# Mean-voltage identity for the Kelvin contact

## 1. Premises and conventions

A metal contacts a semiconductor over a window of area $A$. The semiconductor also has a source lead and a voltage tap.

- **P1, steady state.** $\nabla\cdot\mathbf J=0$ in the semiconductor. The conductivity may vary from point to point.
- **P2, terminals.** Current $I>0$ enters by the source lead and leaves through the window into the metal. The tap carries no net current. All remaining semiconductor surface is insulating.
- **P3, equipotential metal.** The metal over the window has one potential $V_m$.
- **P4, uniform ohmic interface.** The current density from semiconductor to metal at window point $\mathbf r$ is
$$J_c(\mathbf r)=\frac{U(\mathbf r)}{\rho_c},\qquad U(\mathbf r)=\varphi(\mathbf r)-V_m ,$$
with the same constant $\rho_c>0$ at each point.

Here $\varphi$ is the majority-carrier electrochemical potential expressed as a voltage, taken on the semiconductor side of the interface barrier. It is the quantity a voltmeter compares between terminals. The drop across the barrier is thus contained in $\rho_c$.

The area average over the window is
$$\langle f\rangle=\frac1A\int_A f\,dA .$$

## 2. The identity

**Step 1: current balance.** Integrate P1 over the semiconductor volume and apply the divergence theorem with the outward normal. By P2 the source lead contributes $-I$, the tap contributes $0$, and the insulating surface contributes $0$. The window contributes the integral of $J_c$. Hence
$$-I+\int_A J_c\,dA=0\quad\Rightarrow\quad \int_A J_c\,dA=I .$$

**Step 2: interface law.** Insert P4 and take the constant $\rho_c$ out of the integral:
$$I=\frac1{\rho_c}\int_A U\,dA=\frac{A}{\rho_c}\langle U\rangle .$$

**Result.**
$$\boxed{\;\langle\varphi\rangle-V_m=\langle U\rangle=\frac{I\rho_c}{A}\;}$$

The distribution of $J_c$ over the window was left free. Crowding therefore changes $U(\mathbf r)$ from point to point and leaves its average fixed at given $I$, $\rho_c$ and $A$.

## 3. Where the premises enter

**Uniformity.** Let the interface conductance per area $g(\mathbf r)=1/\rho_c(\mathbf r)$ vary. Then
$$\frac IA=\langle gU\rangle=\langle g\rangle\langle U\rangle+\mathrm{cov}(g,U),$$
with $\mathrm{cov}(g,U)=\langle gU\rangle-\langle g\rangle\langle U\rangle$. The mean voltage now depends on how the crowding correlates with $g$.

**Ohmic law.** Let $J_c=U/\rho_c+\kappa U^2$. Averaging gives
$$\langle U\rangle=\rho_c\left[\frac IA-\kappa\left(\langle U\rangle^2+\mathrm{var}\,U\right)\right].$$
For $\kappa\ne0$ the spread of $U$, and with it the crowding, enters the mean.

**Equipotential metal.** If $V_m$ varies, Steps 1 and 2 still hold for the local drop $U=\varphi-V_m(\mathbf r)$. A metal probe at potential $V_p$ then gives
$$\langle\varphi\rangle-V_p=\frac{I\rho_c}{A}+\langle V_m\rangle-V_p .$$
P3 removes the last two terms.

## 4. Criterion for the Kelvin resistor

The Kelvin resistor compares the semiconductor tap, at $\varphi_t$, with the metal. Define its resistance and the contact resistivity extracted from it:
$$R_K=\frac{\varphi_t-V_m}{I},\qquad \rho_K=A R_K .$$
Divide by the identity:
$$\frac{\rho_K}{\rho_c}=\frac{\varphi_t-V_m}{\langle U\rangle}.$$
Therefore $\rho_K=\rho_c$ if and only if $\varphi_t-V_m=\langle U\rangle$. What a given tap senses must be found from the field in the semiconductor.

## 5. Sheet model

Replace the semiconductor by a thin conducting sheet with uniform sheet resistance $R_s$, both under the window and beside it. The window is the rectangle $0<x<a$, $0<y<w$, so $A=aw$. Write $U=\varphi-V_m$ outside the window too.

The sheet current per width is $\mathbf K=-\nabla U/R_s$. Under the window the sheet loses $J_c$ per area:
$$\nabla\cdot\mathbf K=-\frac U{\rho_c}\quad\Rightarrow\quad \nabla^2U=\frac{U}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}} .$$
Outside the window $\nabla^2U=0$. The length $L_T$ is the transfer length.

### A field crowded in two directions

Feed the edge $x=0$ with
$$K_x(0,y)=\frac Iw\left(1+C\cos\frac{\pi y}{w}\right),$$
and insulate the other three edges. Separation of variables gives
$$U=\frac{IR_sL_T}{w}\left[\frac{\cosh\frac{a-x}{L_T}}{\sinh\frac a{L_T}}+\frac{C\cosh p(a-x)}{pL_T\sinh pa}\cos\frac{\pi y}w\right],\quad p^2=\frac1{L_T^2}+\frac{\pi^2}{w^2}.$$
Each term satisfies the sheet equation. The $x$-derivative vanishes at $x=a$, the $y$-derivative vanishes at $y=0$ and $y=w$, and $-\partial_xU/R_s$ at $x=0$ is the prescribed feed.

In the area average the cosine integrates to zero. The first term gives
$$\langle U\rangle=\frac{IR_sL_T}{w}\,\frac{L_T}{a}=\frac{IR_sL_T^2}{aw}=\frac{I\rho_c}{A}.$$
Neither $C$ nor the ratio $a/L_T$ survives beyond the form required by the identity.

## 6. Taps at the front and at the far end

Set $C=0$, so that $U$ depends on $x$ alone. Let $z=a/L_T$.

**Far-end tap.** Attach a tap lead across the whole edge $x=a$. The one-dimensional field has no current through this edge, so a constant potential in the lead matches it. The tap senses $U(a)$:
$$\frac{\rho_K}{\rho_c}=\frac{U(a)}{\langle U\rangle}=\frac{z}{\sinh z}<1 .$$

**Front probe.** An ideal probe that draws no current and does not disturb the field senses $U(0)$ at the feed edge:
$$\frac{\rho_K}{\rho_c}=\frac{U(0)}{\langle U\rangle}=z\coth z>1 .$$

The inequalities follow from $\tanh z<z<\sinh z$ for $z>0$. The two readings bracket the mean.

## 7. What a side arm senses

Now let the sheet extend to $y=b=w+\delta$, with $\delta\ge0$. The strip $w<y<b$ is an overlap without metal contact. Current is fed through the edge $x=0$, $0<y<b$. The edges $y=0$ and $x=a$ are insulated.

Beyond $y=b$ the sheet continues as a tap arm of width $a$, with insulated sides at $x=0$ and $x=a$. It ends on an equipotential electrode at $y=y_t$ that carries no net current.

Define the average across the arm direction,
$$m(y)=\frac1a\int_0^aU(x,y)\,dx .$$

**In the arm.** The net current through each cross-section is zero, since the sides are insulated and the electrode carries none. Thus
$$0=\int_0^aK_y\,dx=-\frac a{R_s}m'(y)\quad\Rightarrow\quad m(y)=m(b).$$
At the electrode $U$ is constant, so the tap reads
$$\varphi_t-V_m=m(b).$$
It senses the line average over the mouth of the arm. Current may enter one part of the mouth and return through another; the argument uses its total alone.

**Under the window.** Integrate the sheet equation over $x$. With $\partial_xU(a,y)=0$ and $-\partial_xU(0,y)=R_sK(y)$, where $K(y)$ is the feed per width,
$$m''=\frac m{L_T^2}-\frac{R_sK(y)}a,\qquad m'(0)=0 .$$

In the overlap the interface term is absent:
$$m''=-\frac{R_sK(y)}a,\qquad m'(b)=0 .$$

Continuity of potential and of normal sheet current makes $m$ and $m'$ continuous at $y=w$.

## 8. Aligned arm, $\delta=0$

Multiply the window equation by $\cosh(y/L_T)$ and integrate from $0$ to $w$. Two integrations by parts, with $m'(0)=m'(w)=0$, leave
$$-\frac{m(w)}{L_T}\sinh\frac w{L_T}=-\frac{R_s}{a}\int_0^wK(y)\cosh\frac y{L_T}\,dy .$$
Divide by $\langle U\rangle=IR_sL_T^2/(aw)$ and set $\beta=w/L_T$:
$$\frac{\rho_K}{\rho_c}=\frac{\beta}{\sinh\beta}\,\frac1I\int_0^wK(y)\cosh\frac y{L_T}\,dy .$$

**Uniform feed.** For $K=I/w$ the integral is $I\sinh\beta/\beta$. Hence $\rho_K=\rho_c$ for each value of $a/L_T$ and $w/L_T$. This tap senses the area average although its mouth lies on one edge.

**Tilted feed.** Take
$$K=\frac Iw\left[1+s\left(\frac{2y}w-1\right)\right],\qquad |s|\le1 .$$
The total remains $I$. With $t=y/w$, integration by parts gives
$$\int_0^1(2t-1)\cosh\beta t\,dt=\frac{\sinh\beta}\beta-\frac{2(\cosh\beta-1)}{\beta^2}.$$
Use $(\cosh\beta-1)/\sinh\beta=\tanh(\beta/2)$:
$$\frac{\rho_K}{\rho_c}=1+s\left[1-\frac2\beta\tanh\frac\beta2\right].$$
The bracket is positive for $\beta>0$. A feed tilted towards the tap reads high, and one tilted away reads low. The area average of $U$ is the same in both cases.

## 9. Arm with overlap, $\delta>0$

Take the uniform feed $K=I/b$ over the full edge $0<y<b$.

**Overlap.** Integrate $m''=-R_sI/(ab)$ down from $y=b$, where $m'=0$:
$$m'(w)=\frac{R_sI\delta}{ab},\qquad m(b)=m(w)+\frac{R_sI\delta^2}{2ab}.$$

**Window.** The solution with $m'(0)=0$ is a constant plus a multiple of $\cosh(y/L_T)$. Matching $m'(w)$ gives
$$m(y)=\frac{R_sI}{ab}\left[L_T^2+\delta L_T\frac{\cosh(y/L_T)}{\sinh(w/L_T)}\right].$$

**Check of the mean.** Average over $0<y<w$:
$$\langle U\rangle=\frac{R_sI}{ab}L_T^2\left(1+\frac\delta w\right)=\frac{R_sIL_T^2}{aw}=\frac{I\rho_c}A .$$
The identity holds with current entering the window through two edges.

**Tap reading.** Put $y=w$ and add the overlap drop:
$$R_K=\frac{R_s}{ab}\left[L_T^2+\delta L_T\coth\frac w{L_T}+\frac{\delta^2}2\right].$$
Multiply by $aw$, divide by $\rho_c=R_sL_T^2$, and subtract 1:
$$\frac{\rho_K}{\rho_c}-1=\frac\delta b\left[\beta\coth\beta-1+\frac{w\delta}{2L_T^2}\right]>0 .$$
The overlap makes this tap read above the mean.

**Floor.** Let $\rho_c\to0$ at fixed $R_s$, $w$ and $\delta$. Then $L_T\to0$ and $\coth(w/L_T)\to1$, so
$$\rho_K\to\frac{R_sw\delta^2}{2(w+\delta)} .$$
The extracted value tends to a sheet-resistance term that contains no interface property.

## 10. Illustration: a 1 µm Al/Si contact window

Model the Al as equipotential and the doped Si as the sheet of Section 5. The window measures $a=$ 1000 nm by $w=$ 1000 nm, and the current is $I=$ 10⁻⁴ A. The assumed model parameters are

- $\rho_c=$ 10⁻⁷ Ω cm²,
- $R_s=$ 50 Ω per square,
- overlap $\delta=$ 250 nm, in the overlap case,
- feed tilt $s=$ 0.2, in the tilted case.

The transfer length is
$$L_T=\sqrt{\rho_c/R_s},$$
which gives 447 nm, and $w/L_T=$ 2.24.

The identity fixes the mean voltage $I\rho_c/A$ at 0.00100 V, equivalent to 10 Ω. The taps read:

| Tap | $R_K$ (Ω) | $\rho_K/\rho_c$ |
|---|---:|---:|
| Far end | 4.83 | 0.483 |
| Aligned side arm, uniform feed | 10 | 1 |
| Aligned side arm, tilted feed | 10.6 | 1.06 |
| Side arm with overlap, uniform feed | 13.8 | 1.38 |
| Front probe | 22.9 | 2.29 |

In each row the window average corresponds to the same 10 Ω. 

For the overlap case, multiplying $R_K$ by $A$ yields $\rho_K=$ 1.38 × 10⁻⁷ Ω cm², which is 38.3 % above the $\rho_c$ put into the model. The floor for this overlap is 1.25 × 10⁻⁸ Ω cm². The aligned arm with uniform feed returns the input $\rho_c$, since its tap senses the mean voltage.

The readings spread apart as $\rho_c$ falls and close in on $\rho_K/\rho_c=1$ as it grows, while the aligned arm with uniform feed stays at 1 throughout. Plotted is the ratio $\rho_K/\rho_c$ for each tap against $\rho_c$, with $a=$ 1000 nm, $w=$ 1000 nm and $R_s=$ 50 Ω per square held fixed, $\delta=$ 250 nm in the overlap case and $s=$ 0.2 in the tilted case.

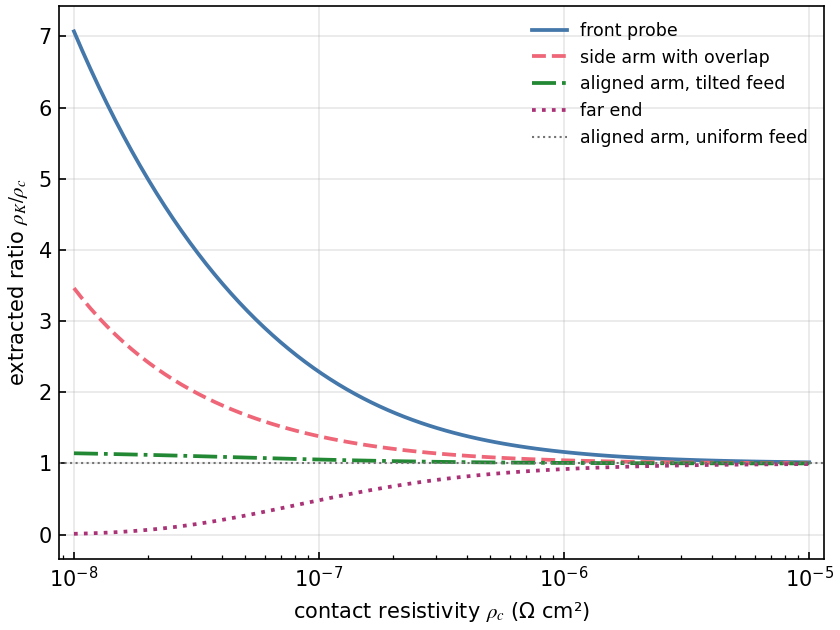

